In-plane distortion from a film that thins toward the wafer edge

A stressed film stretches or shrinks the wafer beneath it. If the film force varies with radius, the marks move in a pattern that a magnification correction can't remove. Here that pattern is used to infer the stress and edge thinning of an amorphous carbon film.

1. Model and data

The film force F(r) is stress times thickness, positive for tension. The displacement u(r) is positive outward. The wafer is a linear elastic, isotropic disc of radius A and thickness h in plane stress, held flat without friction. F is the film force in this flat state, and the film's own stiffness is neglected.

Stress and central thickness t₀ are uniform parameters, and the thickness profile is assumed to be t₀(1 − βx⁴), with x = r/A. Hence F = F₀(1 − βx⁴). F₀ and β are unknown.

Given: A = 150 mm, t₀ = 1000 nm.
Assumed: E = 150 GPa, ν = 0.25, h = 0.775 mm.

The following displacements were made for this exercise. They are averages around each circle, relative to the flat wafer before deposition, with no magnification removed:

r (mm) | u (nm)
45 | 70.9
75 | 117.4
105 | 163.6
135 | 206.3

Each u has an assumed independent standard error s = 0.3 nm, rounding included.

2. From force to displacement

Pause: will a compressive film move the marks inward or outward?

The forces per length carried by wafer and film together are

N_r = Eh/(1 − ν²) · (u′ + νu/r) + F
N_θ = Eh/(1 − ν²) · (u/r + νu′) + F

Without friction, N_r′ + (N_r − N_θ)/r = 0. Substitution gives

d/dr [u′ + u/r] = −(1 − ν²)F′/(Eh).

Integrate twice, with u finite at the centre, and write I(r) = ∫₀ʳ F(s′)s′ ds′:

u = −(1 − ν²)I(r)/(Ehr) + Br.

The free edge requires N_r(A) = 0, so B = −(1 − ν)²I(A)/(EhA²). Therefore

u(r) = −((1 − ν)/(Eh)) [(1 + ν)I(r)/r + (1 − ν)rI(A)/A²].

For uniform F this becomes u = −(1 − ν)Fr/(Eh). Compression (F < 0) moves the marks outward.

3. Which part survives a magnification correction?

Pause: the force contains x⁴. Which power of x will appear in u besides x itself?

Let η = ∫₀¹ y⁵ dy = 0.167. For the assumed profile, I(r) = F₀A²(x²/2 − ηβx⁶). With K = (1 − ν)A/(Eh),

u = mx + cx⁵
m = −KF₀[1 − (1 − ν)ηβ]
c = KF₀ηβ(1 + ν)

A magnification correction subtracts λx. No choice of λ cancels cx⁵ when c ≠ 0.

Solving for the unknowns:

F₀ = −(m − κc)/K, with κ = (1 − ν)/(1 + ν)
β = −c/(ηG), with G = (1 + ν)m − (1 − ν)c

4. Fit the data

Let Sₙ = Σxⁿ, P = Σxu, Q = Σx⁵u and Δ = S₂S₁₀ − S₆². Setting the derivatives of Σ(u − mx − cx⁵)² to zero gives

m = (S₁₀P − S₆Q)/Δ = 235.9 nm
c = (S₂Q − S₆P)/Δ = −10.2 nm

The model parameters follow:

F₀ = −250 N/m
β = 0.202

The film is compressive, with stress F₀/t₀ = −250 MPa. The profile gives an edge thickness t₀(1 − β) = 798 nm.

As a check, the squared residuals divided by s² sum to 1.2. Four data and two fitted parameters give an expected sum of 2 under the stated error model.

The plot below shows what remains of the displacements when the fitted linear part mx is subtracted, with m = 235.9 nm and A = 150 mm held fixed. A pure magnification would leave zero at every radius. Instead the data follow cx⁵, which is almost flat near the centre and falls to −10.2 nm at the wafer edge.

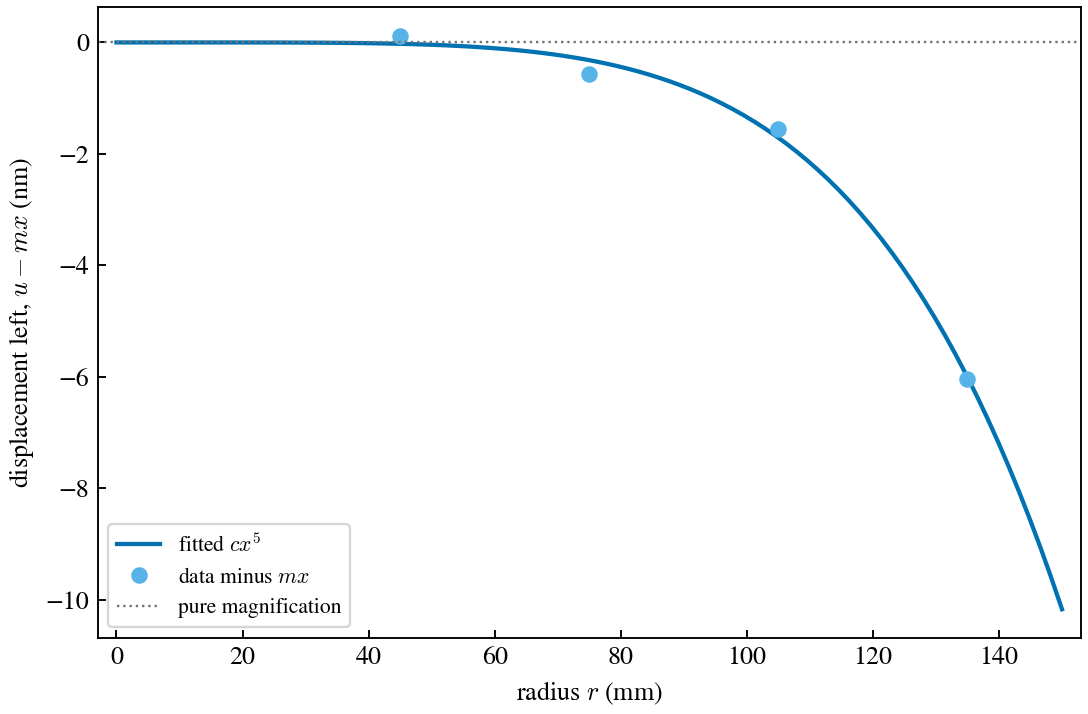

5. Carry the errors through

Pause: which coefficient will be less certain, m or c?

The least-squares variances and covariance are

V_m = s²S₁₀/Δ, V_c = s²S₂/Δ, V_mc = −s²S₆/Δ.

Since every x is below 1, S₁₀ < S₂, so c is less certain. The standard errors are 0.44 nm for m and 0.91 nm for c.

Differentiating the inverse formulas gives

δF₀ = −(δm − κδc)/K
δβ = (1 + ν)(cδm − mδc)/(ηG²)

Square and average, keeping the covariance:

V_F = (V_m + κ²V_c − 2κV_mc)/K²
V_β = [(1 + ν)/(ηG²)]² (c²V_m + m²V_c − 2mcV_mc)

The second formula is first order in the errors. The standard errors are 0.98 N/m for F₀, 0.98 MPa for the stress and 0.017 for β. The inferred β lies more than five standard errors above zero.

These errors hold E, ν, h, A, t₀ and the profile's shape fixed.

Pause: suppose every displacement is read too large by the same factor. Which inferred parameter changes?

Both m and c grow by that factor. F₀ grows with them, while β, a ratio, stays put. Likewise, changing Eh at fixed data rescales F₀ and leaves β unchanged.